# Bulging threshold of a solder bead, inferred from two readings

**Beside the premises.** Molten SAC305 lies on a copper trace of nominal width 100 µm. The model bead is infinitely long, at rest, and has a uniform surface tension $\gamma$; gravity and reaction with the copper are omitted. Both contact lines stay pinned, a distance $w$ apart. The edge angle $\theta$, measured through the liquid from the plane of the trace ($0<\theta<\pi$), is then set by the amount of solder. The unknowns are $\gamma$ and the pinned width $w$.

**Beside the pressure formula.** By the Young–Laplace law, the section of a uniform bead is a circular arc, of radius $R=w/(2\sin\theta)$. The axial curvature is zero, so the excess pressure, section area and crest height are

$$p=\frac{\gamma}{R}=\frac{2\gamma\sin\theta}{w},\qquad A=\frac{w^2(\theta-\sin\theta\cos\theta)}{4\sin^2\theta},\qquad h=\frac w2\tan\frac\theta2. \tag{1}$$

**Beside "unstable beyond 90°".** An angle threshold is also an area threshold, because

$$A'=\frac{dA}{d\theta}=\frac{w^2(\sin\theta-\theta\cos\theta)}{2\sin^3\theta}>0;$$

the bracket starts from zero and has derivative $\theta\sin\theta>0$. Hence $dp/dA$ has the sign of $\cos\theta$. Past the pressure maximum, a long stretch that gains solder loses pressure and draws in more. The threshold is

$$\theta_c=\frac\pi2,\qquad A_c=\frac{\pi w^2}{8},\qquad p_c=\frac{2\gamma}{w}. \tag{2}$$

**Beside "long-wave".** To include axial curvature, write the surface as $r=R+\xi(\varphi,z)$ about the axis of the arc, with $z$ along the trace and $\xi=0$ at $\varphi=\pm\theta$. With subscripts denoting derivatives, the free surface is $S=\iint\sqrt{r^2+r_\varphi^2+r^2r_z^2}\,d\varphi\,dz$, and the volume $V$ is $\frac12\iint r^2\,d\varphi\,dz$ plus a constant. At fixed volume the energy change equals the change of $\gamma S-pV$, whose first-order terms cancel. To second order,

$$\Delta E=\frac{\gamma}{2R}\iint\left(\xi_\varphi^2+R^2\xi_z^2-\xi^2\right)d\varphi\,dz.$$

The modes $\sin[n\pi(\varphi+\theta)/2\theta]\cos kz$, $n=1,2,\dots$, contribute independently, each in proportion to $n^2q^2+k^2R^2-1$, where $q=\pi/(2\theta)$. For $\theta<\pi/2$ every such factor is positive. For $\theta>\pi/2$ the mode $n=1$, which conserves volume to first order when $k\ne0$, lowers the energy at wavelengths $2\pi/k$ above

$$\lambda_c=\frac{\pi w}{\sin\theta\,\sqrt{1-q^2}}. \tag{3}$$

This length diverges as $\theta$ falls to $\pi/2$, so (2) is the threshold of the infinite bead.

**Beside the data.** These readings on two uniform beads are made for the exercise, and what follows from them belongs to the model.

| Bead $i$ | Height $h_i$ (µm) | Excess pressure $p_i$ (kPa) |
|---|---|---|
| 1 | 20.0 | 7.32 |
| 2 | 40.0 | 10.41 |

All errors are independent, with standard deviations $\sigma_h$ = 0.3 µm and $\sigma_p$ = 0.05 kPa. The problem is to find $\gamma$, $w$ and the threshold, and to decide whether a fill of section $A_f$ = 5000 µm², taken as error-free, bulges.

**Beside the inversion.** Eliminating $\theta$ from (1) gives

$$p=\frac{8\gamma h}{w^2+4h^2},\qquad y\equiv\frac hp=\frac{w^2}{8\gamma}+\frac{h^2}{2\gamma}. \tag{4}$$

Thus $y$ is linear in $h^2$, and two different heights fix the line:

$$\gamma=\frac{h_2^2-h_1^2}{2(y_2-y_1)},\qquad w^2=4\,\frac{y_1h_2^2-y_2h_1^2}{y_2-y_1}.$$

The edge angles come out as 43.2° and 76.7°. Both beads are stable, so the threshold is inferred without being crossed.

The excess pressure given by (4) is plotted against the crest height, with $\gamma$ = 0.540 N/m and $w$ = 101.1 µm fixed by the two readings. Both readings lie on the rising branch, below the maximum $p_c$ = 10.70 kPa at $h=w/2$ = 50.5 µm, where $\theta=\pi/2$. Beyond that height the pressure falls as solder is added, and the infinite bead is unstable.

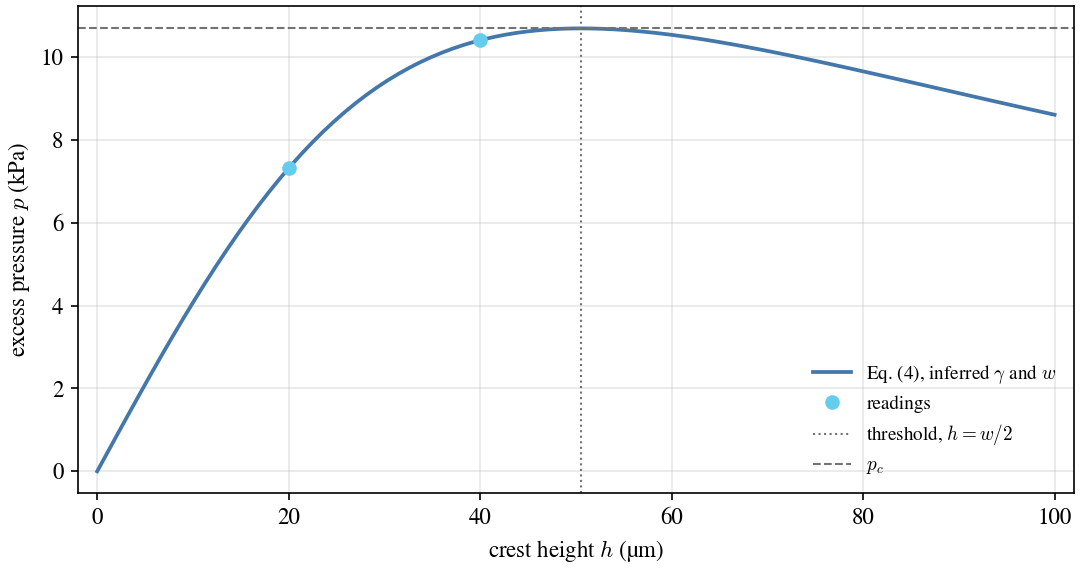

**Beside the error bars.** Errors are carried to first order. Put $c_i=\cos\theta_i=(w^2-4h_i^2)/(w^2+4h_i^2)$. The logarithmic differential of (4) is

$$e_i\equiv\frac{\delta p_i}{p_i}-c_i\frac{\delta h_i}{h_i}=\frac{\delta\gamma}{\gamma}-(1+c_i)\frac{\delta w}{w}.$$

Solving these two equations and using (2),

$$\frac{\delta w}{w}=\frac{e_2-e_1}{c_1-c_2},\qquad \frac{\delta\gamma}{\gamma}=\frac{(1+c_1)e_2-(1+c_2)e_1}{c_1-c_2},$$

$$\frac{\delta A_c}{A_c}=2\frac{\delta w}{w},\qquad \frac{\delta p_c}{p_c}=\frac{c_1e_2-c_2e_1}{c_1-c_2}.$$

The $e_i$ are independent, with variances $s_i^2=(\sigma_p/p_i)^2+(c_i\sigma_h/h_i)^2$, so a combination $b_1e_1+b_2e_2$ has standard deviation $\sqrt{b_1^2s_1^2+b_2^2s_2^2}$.

| Quantity | Value | Standard deviation | Relative (%) |
|---|---|---|---|
| $w$ (µm) | 101.1 | 2.8 | 2.8 |
| $\gamma$ (N/m) | 0.540 | 0.020 | 3.6 |
| $A_c$ (µm²) | 4010 | 220 | 5.6 |
| $p_c$ (kPa) | 10.70 | 0.10 | 0.95 |

The pinned width agrees with the nominal one within one standard deviation. The errors of $\gamma$ and $w$ are positively correlated and partly cancel in their ratio, which leaves $p_c$ with a smaller relative error than either. The denominator $c_1-c_2$ amplifies the errors when the two heights are close.

**Beside the verdict.** The fill $A_f$ exceeds $A_c$ by 4.4 standard deviations, so the model bead bulges. Solving (1) gives $\theta$ = 99.6°. At fixed area, $\delta\theta=-2(A/A')\,\delta w/w$, and differentiating (3) yields

$$\frac{\delta\lambda_c}{\lambda_c}=\left[1+\frac{2A}{A'}\left(\cot\theta+\frac{q^2}{\theta(1-q^2)}\right)\right]\frac{\delta w}{w}.$$

The bracket equals 4.5, so the shortest unstable wavelength is less well determined than the width: $\lambda_c$ = 0.75 ± 0.09 mm.